\section*{Response of a halogen etch at the top of its volcano}

\subsection*{Model and question}

A model metal is etched by chlorine at temperature $T=500$~K and pressure $p=10$~Pa. Each surface metal atom is one site, and the sites are equivalent and independent. A free site binds a Cl$_2$ molecule irreversibly. An occupied site leaves as a volatile dichloride, which does not return, and exposes a free site beneath. The occupied fraction $\theta$ obeys
\begin{equation}
\frac{d\theta}{dt}=k_1(1-\theta)-k_2\theta .
\label{eq:balance}
\end{equation}
Let $E$ be the binding energy of the chlorine, measured from the free molecule and negative if bound. Both barriers are taken to be linear in $E$:
\begin{equation}
\begin{aligned}
k_1&=A_1e^{-H_1/k_BT}, & H_1&=c_1+aE,\\
k_2&=A_2e^{-H_2/k_BT}, & H_2&=c_2-bE,
\end{aligned}
\label{eq:rates}
\end{equation}
with $a,b>0$ and prefactors independent of $E$. Stronger binding thus speeds adsorption and slows removal. The prefactor $A_1=p/(n_s\sqrt{2\pi mk_BT})$ is the rate at which an ideal gas at the surface temperature strikes one site, with molecular mass $m=70.9$~amu and site density $n_s$.

The assumed parameters, all independent of temperature, are $a=0.2$, $b=0.6$, $c_1=0.6$~eV, $c_2=0.2$~eV, $A_2=1.0 \times 10^{13}$~s$^{-1}$, $n_s=10$~nm$^{-2}$ and an atomic layer thickness $\ell=0.2$~nm. All numerical results belong to this model.

\textbf{Question.} The surface starts with the binding energy that maximises the steady etch rate. How do the rate, the coverage and the position of the maximum respond to each of these changes, made separately?
\begin{enumerate}
\item The pressure is doubled.
\item The removal prefactor $A_2$ is doubled.
\item The binding is weakened or strengthened by $\delta=0.1$~eV.
\item The temperature is raised to $T'=520$~K at fixed pressure.
\item Adsorption is made to require a second free site next to the one it fills.
\end{enumerate}

\subsection*{The reference state}

In the steady state of Eq.~\eqref{eq:balance}, the coverage and the rate per site $r=k_1(1-\theta)=k_2\theta$ are
\begin{equation}
\theta=\frac{k_1}{k_1+k_2},\qquad \frac1r=\frac1{k_1}+\frac1{k_2}.
\label{eq:steady}
\end{equation}
Differentiating $1/r$ and using $r/k_1=1-\theta$ and $r/k_2=\theta$ gives
\begin{equation}
d\ln r=(1-\theta)\,d\ln k_1+\theta\,d\ln k_2 .
\label{eq:weights}
\end{equation}
Adsorption therefore controls the rate with weight $1-\theta$, and removal with weight $\theta$. For a change of binding energy,
\begin{equation}
k_BT\,\frac{\partial\ln r}{\partial E}=b\theta-a(1-\theta).
\label{eq:slope}
\end{equation}
The coverage falls monotonically as $E$ rises, so this slope passes once from positive to negative: $r(E)$ is a volcano. At its top, marked by an asterisk, $k_1/k_2=a/b$ and
\begin{equation}
\theta_*=\frac{a}{a+b},\qquad
E_*=\frac{1}{a+b}\left(c_2-c_1+k_BT\ln\frac{bA_1}{aA_2}\right).
\label{eq:top}
\end{equation}
The optimum coverage contains neither the prefactors nor the temperature. A surface with $\theta>\theta_*$ binds too strongly for the maximum rate, and one with $\theta<\theta_*$ too weakly.

The model gives $\theta_*=0.250$ and $E_*=-1.54$~eV, where $H_1=0.292$~eV and $H_2=1.12$~eV. The rate is $r_*=11.9$~s$^{-1}$, and the surface recedes at $\ell r_*=2.38$~nm/s. Both barriers stay positive within $\delta$ of $E_*$, a range that contains every binding energy evaluated below.

\subsection*{Predictions by reasoning}

\textbf{1. Pressure.} Since $k_1\propto p$, Eq.~\eqref{eq:weights} gives a reaction order $1-\theta_*$ and an estimated gain of $2^{1-\theta_*}=1.68$. The coverage rises along the way and lowers the weight of adsorption, so the actual gain is smaller. The surface ends with $\theta>\theta_*$, so the top moves to weaker binding.

\textbf{2. Removal prefactor.} The weight is now $\theta_*$, and the estimated gain is $2^{\theta_*}=1.19$. It is below that of change 1 because $a<b$ leaves most sites free at the top. The coverage falls and lowers the weight of removal, so this estimate is also too high. The top moves to stronger binding.

\textbf{3. Binding energy.} The rate falls in both directions, with no first-order term. Weaker binding lowers the coverage and stronger binding raises it. With $k_BT\,\partial\theta/\partial E=-(a+b)\theta(1-\theta)$, Eq.~\eqref{eq:slope} gives $\partial^2\ln r/\partial E^2=-ab/(k_BT)^2$ at the top. The estimated factor is
\begin{equation}
\exp\left[-\frac{ab\,\delta^2}{2(k_BT)^2}\right]=0.724.
\end{equation}
The right side of Eq.~\eqref{eq:slope} tends to $b$ on the strongly bound flank and to $-a$ on the weakly bound one. As $b>a$, strengthening the bond should cost more.

\textbf{4. Temperature.} With $A_1\propto T^{-1/2}$, Eq.~\eqref{eq:weights} gives the apparent activation energy at the top,
\begin{equation}
\begin{aligned}
E_{\mathrm{app}}=k_BT^2\frac{\partial\ln r}{\partial T}
&=(1-\theta_*)\left(H_1-\tfrac12k_BT\right)+\theta_*H_2\\
&=\frac{bc_1+ac_2-\tfrac12bk_BT}{a+b}.
\end{aligned}
\end{equation}
Its value is $0.484$~eV. With $\Delta=1/k_BT-1/k_BT'$, the estimated gain is $e^{E_{\mathrm{app}}\Delta}=1.54$. Because $H_2>H_1$, heating speeds removal more than adsorption. The coverage falls and the top moves to stronger binding.

\textbf{5. A second free site.} For randomly distributed occupied sites, the adsorption rate becomes $k_1(1-\theta)^2$. This acts like multiplying $k_1$ by $1-\theta$, so the coverage falls and the rate changes by an estimated factor $(1-\theta_*)^{1-\theta_*}=0.806$. Occupied sites now hinder adsorption twice, so the optimum coverage should fall as well. The two decreases push the top in opposite directions, and the sign of its shift needs the calculation.

\subsection*{Calculation}

Primes mark values after a change. Changes 1 to 4 multiply $k_1$ by a factor $f$ and $k_2$ by a factor $g$. Equation~\eqref{eq:steady} then gives
\begin{equation}
\frac{r'}{r_*}=\left(\frac{1-\theta_*}{f}+\frac{\theta_*}{g}\right)^{-1},\qquad
\theta'=\frac{f\theta_*}{f\theta_*+g(1-\theta_*)}.
\label{eq:finite}
\end{equation}
The new top lies where $k_1/k_2$ has returned to $a/b$. Its height follows from
$r_*=[(1-\theta_*)k_1]^{1-\theta_*}[\theta_*k_2]^{\theta_*}$, in which the dependence on $E$ cancels between the two factors. Hence
\begin{equation}
E'_*-E'=\frac{k_BT'}{a+b}\ln\frac fg,\qquad
\frac{r'_*}{r_*}=f^{1-\theta_*}g^{\theta_*}.
\label{eq:newtop}
\end{equation}
Here $E'=E_*$ except in change 3, and $T'=T$ except in change 4.

Change 1 has $(f,g)=(2,1)$, and change 2 has $(f,g)=(1,2)$. Change 3 has $f=e^{-ax}$ and $g=e^{bx}$, with $x=(E'-E_*)/k_BT=\pm 2.32$. Change 4 has $f=\sqrt{T/T'}\,e^{H_1\Delta}=1.27$ and $g=e^{H_2\Delta}=2.73$.

Change 5 alters the rate law itself. With $\kappa=k_1/k_2$, the steady state satisfies $\kappa(1-\theta)^2=\theta$, whose root between 0 and 1 is
\begin{equation}
\theta=\frac{2\kappa}{1+2\kappa+\sqrt{1+4\kappa}}.
\end{equation}
At the original binding energy $\kappa=a/b$, which fixes $\theta'$, and $r'/r_*=\theta'/\theta_*$. Differentiating $\ln r=\ln k_1+2\ln(1-\theta)=\ln k_2+\ln\theta$ and eliminating $\partial\theta/\partial E$ gives
\begin{equation}
k_BT\,\frac{\partial\ln r}{\partial E}=\frac{2b\theta-a(1-\theta)}{1+\theta}.
\end{equation}
The top now lies at $\theta'_*=a/(a+2b)$, where $\kappa=a(a+2b)/(2b)^2$. Comparison with $\kappa=a/b$, together with $r=k_2\theta$, yields
\begin{equation}
E'_*-E_*=\frac{k_BT}{a+b}\ln\frac{4b}{a+2b},\qquad
\frac{r'_*}{r_*}=\frac{\theta'_*}{\theta_*}\,e^{b(E'_*-E_*)/k_BT}.
\end{equation}
The top moves to weaker binding when $2b>a$, as in this model.

The table sets the estimates of $r'/r_*$ beside the calculated response. Its last three columns describe the top after the change.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & Estimate & $r'/r_*$ & $\theta'$ & $E'_*-E'$ (meV) & $r'_*/r_*$ & $\theta'_*$\\
\hline
1. $p$ doubled & $1.68$ & $1.60$ & $0.400$ & $37.3$ & $1.68$ & $0.250$\\
2. $A_2$ doubled & $1.19$ & $1.14$ & $0.143$ & $-37.3$ & $1.19$ & $0.250$\\
3. Weaker binding & $0.724$ & $0.797$ & $0.0495$ & $-100.0$ & $1$ & $0.250$\\
3. Stronger binding & $0.724$ & $0.677$ & $0.681$ & $100.0$ & $1$ & $0.250$\\
4. Heating & $1.54$ & $1.47$ & $0.135$ & $-42.7$ & $1.54$ & $0.250$\\
5. Second site & $0.806$ & $0.835$ & $0.209$ & $29.0$ & $0.856$ & $0.143$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The rate ratio in Eq.~\eqref{eq:finite} is a weighted harmonic mean of $f$ and $g$, while that in Eq.~\eqref{eq:newtop} is their geometric mean with the same weights, which is larger unless $f=g$. The estimates for changes 1 and 2 equal the geometric mean because they hold the weights fixed, as does a surface whose binding energy follows the top. At fixed binding energy the gain saturates: it tends to $1/\theta_*=4$ as $f\to\infty$ with $g=1$, and to $1/(1-\theta_*)=1.33$ as $g\to\infty$ with $f=1$.

The difference between holding the binding energy fixed and following the top appears when $r/r_*$ is plotted against $E-E_*$ for the reference state ($T=500$~K, $p=10$~Pa) and after changes 1, 2, 4 and 5, here over a range wider than $\pm\delta$ in which both barriers still stay positive. Each changed volcano crosses the vertical line at the tabulated $r'/r_*$ and peaks at the larger value $r'_*/r_*$, at weaker binding for changes 1 and 5 and at stronger binding for changes 2 and 4. Change 3 moves the surface along the reference curve, which falls more steeply on the strongly bound side, to the left.

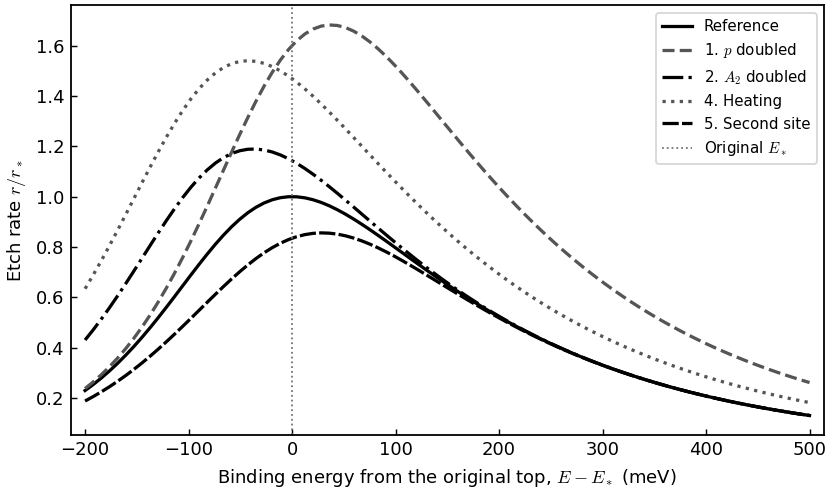

The asymmetry in change 3 holds for any size of the step. Equation~\eqref{eq:finite} gives
\begin{equation}
\frac{r_*}{r'(-x)}-\frac{r_*}{r'(x)}=\frac{2\,[a\sinh(bx)-b\sinh(ax)]}{a+b},
\end{equation}
which is positive for $x>0$ and $b>a$ because $\sinh z/z$ increases with $z>0$. When the optimum coverage $a/(a+b)$ is below one half, binding too strongly therefore costs more rate than binding too weakly by the same energy.